# Column lengths from a diffraction line: limits and scaling

## 1. The Bertaut theorem

Take a film that scatters kinematically and without absorption. Its crystallites are strain-free, consist of identical planes of spacing $d$ parallel to the surface, and scatter with mutually random phases. Let $q$ be the offset of the scattering vector, along the film normal, from the Bragg value $G=2\pi/d$. The structure factor is taken as constant across the line.

Divide each crystallite into columns of equal cross-section along the normal, and integrate the intensity over the in-plane components of the scattering vector. By Parseval's theorem the columns then add in intensity. A column of $N$ planes contributes

$$\frac{\sin^2(Nqd/2)}{\sin^2(qd/2)}=\sum_{|n|<N}(N-|n|)\,e^{iqnd},$$

because $N-|n|$ pairs of planes lie $n$ spacings apart. Treating the length $\ell=Nd$ and the separation $L=|n|d$ as continuous replaces the denominator by $(qd/2)^2$. The discrete intensity exceeds the continuous one by the factor $1+(qd)^2/12+\dots$, so we assume $|q|d\ll1$ and a mean length much greater than $d$.

Let $p(\ell)$ be the normalised number distribution of column lengths, with finite moments $\langle L^k\rangle$. Counting pairs, with $A(0)=1$, gives the size coefficient and the line profile:

$$A(L)=\frac{1}{\langle L\rangle}\int_L^\infty(\ell-L)\,p(\ell)\,d\ell,\qquad I(q)=2\int_0^\infty A(L)\cos qL\,dL. \tag{1}$$

> **Predict.** What remains of $p$ after one derivative of $A$, and after two?

The integrand vanishes at $\ell=L$, so $A'(L)=-\langle L\rangle^{-1}\int_L^\infty p\,d\ell$. Setting $L=0$ and, separately, differentiating again gives the Bertaut theorem:

$$-A'(0)=\frac{1}{\langle L\rangle},\qquad A''(L)=\frac{p(L)}{\langle L\rangle}. \tag{2}$$

The slope at the origin is taken from the right.

## 2. Dimensions, centre and wings

$A$ is dimensionless, $p$ is an inverse length and $I$ is a length. Stretching every column by a factor $b$ turns $A(L)$ into $A(L/b)$ and $I(q)$ into $bI(bq)$. The width therefore scales as $1/b$, while the area stays $\int I\,dq=2\pi$.

> **Predict.** Does the peak height measure the same length as the initial slope?

Integrate $I$ in (1) twice by parts and use (2):

$$I(q)=\frac{2}{\langle L\rangle q^2}\left[1-\int_0^\infty p(\ell)\cos q\ell\,d\ell\right]. \tag{3}$$

At small $q$, expanding the cosine gives

$$I(q)=L_V-\frac{\langle L^4\rangle}{12\langle L\rangle}q^2+\dots,\qquad L_V=\frac{\langle L^2\rangle}{\langle L\rangle}. \tag{4}$$

The height is the volume-weighted length $L_V$, and the integral breadth, area over height, is $2\pi/L_V$. The ratio $L_V/\langle L\rangle$ equals one plus the variance of $p$ divided by $\langle L\rangle^2$, so the two lengths differ whenever $p$ has a spread.

At large $q$ the Riemann–Lebesgue lemma removes the continuous part of $p$ from the integral in (3). The non-oscillating wing is $2/(\langle L\rangle q^2)$, which measures the number mean. It meets the plateau $L_V$ at the crossover $q_*=\sqrt{2/\langle L^2\rangle}$.

## 3. A columnar film with interruptions

Model a film of thickness $t$ in which each line along the normal is cut at Poisson-distributed points, at a rate $1/\lambda$. Each cut starts a new crystallite with the same orientation and a random phase. The two lengths form one dimensionless parameter, $x=t/\lambda$.

> **Predict.** How do $t$ and $\lambda$ combine into $\langle L\rangle$?

A line holds $1+x$ columns on average and is uncut with probability $e^{-x}$. Per unit of $\ell$, its two end columns contribute $2e^{-\ell/\lambda}/\lambda$ and its interior columns $(t-\ell)e^{-\ell/\lambda}/\lambda^2$. Hence, for $\ell\le t$,

$$p(\ell)=\frac{e^{-\ell/\lambda}}{1+x}\left(\frac{2}{\lambda}+\frac{t-\ell}{\lambda^2}\right)+w\,\delta(\ell-t),\qquad w=\frac{e^{-x}}{1+x},$$

where $w$ is the fraction of columns that span the film. Insertion in (1) gives

$$A(L)=\left(1-\frac{L}{t}\right)e^{-L/\lambda}\quad(L\le t),$$

and zero beyond. The slope jumps by $w/\langle L\rangle$ at $L=t$, reproducing the delta function as (2) requires. The initial slope and twice the area under $A$ give

$$\frac{1}{\langle L\rangle}=\frac1t+\frac1\lambda,\qquad L_V=\frac{2t\,(x-1+e^{-x})}{x^2}.$$

> **Predict.** Which length falls faster when rare cuts appear?

Expanding in $x$ and in $1/x$ gives the limits with their leading corrections.

| Quantity | $x\ll1$ | $x\gg1$ |
|---|---|---|
| $\langle L\rangle$ | $t(1-x)$ | $\lambda(1-1/x)$ |
| $L_V$ | $t(1-x/3)$ | $2\lambda(1-1/x)$ |
| $L_V/\langle L\rangle$ | $1+2x/3$ | $2-2/x^2$ |
| $w$ | $1-2x$ | $(e^{-x}/x)(1-1/x)$ |

The number mean initially falls three times as fast. A single cut adds a whole column to the count, but lowers the sum of squared lengths on its line by one third on average. The leading asymptotes cross at $x=1$ for $\langle L\rangle$ and at $x=2$ for $L_V$.

The lengths $\langle L\rangle$ and $L_V$, in units of the fixed thickness $t$, are plotted against $x$ on logarithmic axes, together with their leading asymptotes. Both start at $t$, but the number mean bends away first, and at large $x$ they follow the parallel lines $\lambda$ and $2\lambda$, a factor of two apart. Each length lies furthest below its asymptotes where these cross; at $x=1$, $\langle L\rangle$ is only $t/2$.

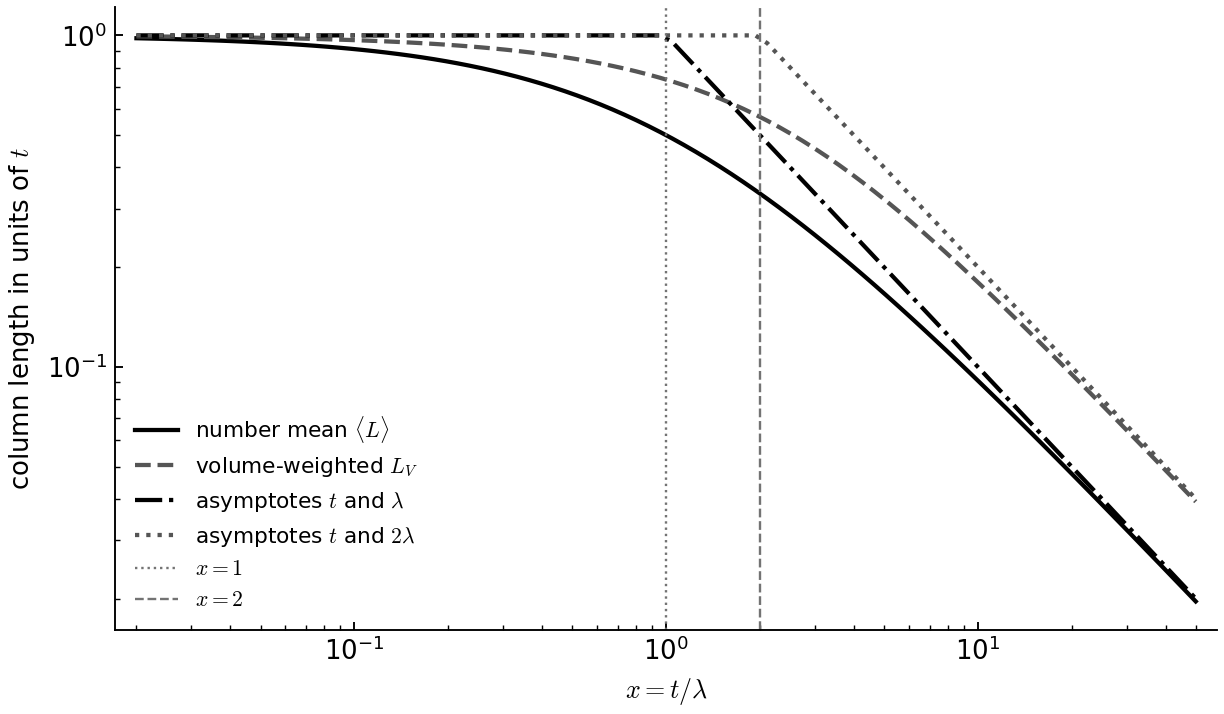

> **Predict.** What does the delta function do to the wings?

It survives in (3) as an undamped cosine. Integrating the continuous part by parts supplies the next term for $|q|\langle L\rangle\gg1$:

$$I(q)=\frac{2}{\langle L\rangle q^2}\left[1-w\cos qt-\frac{2w}{q\lambda}\sin qt+O(q^{-2})\right].$$

The wings carry thickness fringes of period $2\pi/t$ and relative amplitude $w$. This amplitude drops to one half at $x$ = 0.375.

## 4. Adding a strain length

Now give each column a small uniform normal strain $\varepsilon$, Gaussian with zero mean and standard deviation $\varepsilon_{\rm rms}$, and independent of length. To first order its line shifts by $-G\varepsilon$. Averaging the resulting phase factor $e^{iG\varepsilon L}$ gives the total coefficient

$$\tilde A(L)=A(L)\,e^{-L^2/2L_\varepsilon^2},\qquad L_\varepsilon=\frac{1}{G\varepsilon_{\rm rms}}.$$

> **Predict.** Which half of (2) survives if $\tilde A$ is used in place of $A$?

The Gaussian has no linear term, so the initial slope is unchanged. The initial curvature becomes

$$\tilde A''(0)=\frac{p(0)}{\langle L\rangle}-\frac{1}{L_\varepsilon^2}=\frac{2x+x^2}{t^2}-\frac{1}{L_\varepsilon^2}. \tag{5}$$

For the peak height $\tilde L_V=2\int_0^\infty\tilde A\,dL$, expand the Gaussian when $L_\varepsilon$ is large and expand $A$ when it is small:

$$\tilde L_V\simeq L_V-\frac{\langle L^4\rangle}{12\langle L\rangle L_\varepsilon^2}\quad\text{(weak strain)},\qquad \tilde L_V\simeq\sqrt{2\pi}\,L_\varepsilon-\frac{2L_\varepsilon^2}{\langle L\rangle}\quad\text{(strong strain)}.$$

The breadth crosses over at $\sqrt{2\pi}\,L_\varepsilon=L_V$. The curvature (5) changes sign at $L_\varepsilon=t/\sqrt{2x+x^2}$, a length that, at fixed $t$, grows without bound as $x\to0$.

## 5. Numbers for a TiN model film

Take columnar TiN with [001] along the normal and $t$ = 50 nm. Assume a (002) spacing $d$ = 0.21 nm and the three values of $\lambda$ tabulated below; the results belong to this model.

Let each column carry an equibiaxial in-plane stress $\sigma$ and no normal stress. With in-plane strain $\varepsilon_\parallel$, Hooke's law reads $\sigma=(C_{11}+C_{12})\varepsilon_\parallel+C_{12}\varepsilon$ and $0=2C_{12}\varepsilon_\parallel+C_{11}\varepsilon$, so

$$\varepsilon=-\frac{2C_{12}\,\sigma}{(C_{11}-C_{12})(C_{11}+2C_{12})}.$$

Use the compiled values $C_{11}$ = 625 GPa and $C_{12}$ = 165 GPa (Wang et al. 2016). An assumed stress spread $\sigma_{\rm rms}$ = 0.5 GPa gives $\varepsilon_{\rm rms}$ = 3.76 × 10⁻⁴ and $L_\varepsilon$ = 89.0 nm. In the table, the lengths and $q_*$ are strain-free values, and $\sigma_c$ is the stress spread at which (5) vanishes.

| $\lambda$ (nm) | $x$ | $\langle L\rangle$ (nm) | $L_V$ (nm) | $q_*$ (1/nm) | $w$ | $\sigma_c$ (GPa) |
|---|---|---|---|---|---|---|
| 500 | 0.10 | 45.5 | 48.4 | 0.0302 | 0.823 | 0.408 |
| 25 | 2.0 | 16.7 | 28.4 | 0.0650 | 0.0451 | 2.52 |
| 5 | 10 | 4.55 | 9.00 | 0.221 | 4.13 × 10⁻⁶ | 9.75 |

The two-term limits give $L_V\approx$ 48.3 nm for the first row and 9 nm for the last.

> **Predict.** Since $\sqrt{2\pi}\,L_\varepsilon$ = 223 nm exceeds every tabulated $L_V$, can strain be ignored when extracting $p$?

In the first row, strain lowers the peak height to $\tilde L_V$ = 47.2 nm, a change of 2.5 percent; the weak-strain formula gives 47.1 nm. Yet $\sigma_{\rm rms}$ exceeds $\sigma_c$ in that row, so applying (2) to $\tilde A$ yields a negative density at short lengths. The initial slope still gives $\langle L\rangle$, but the strain factor must be divided out before the curvature gives $p$.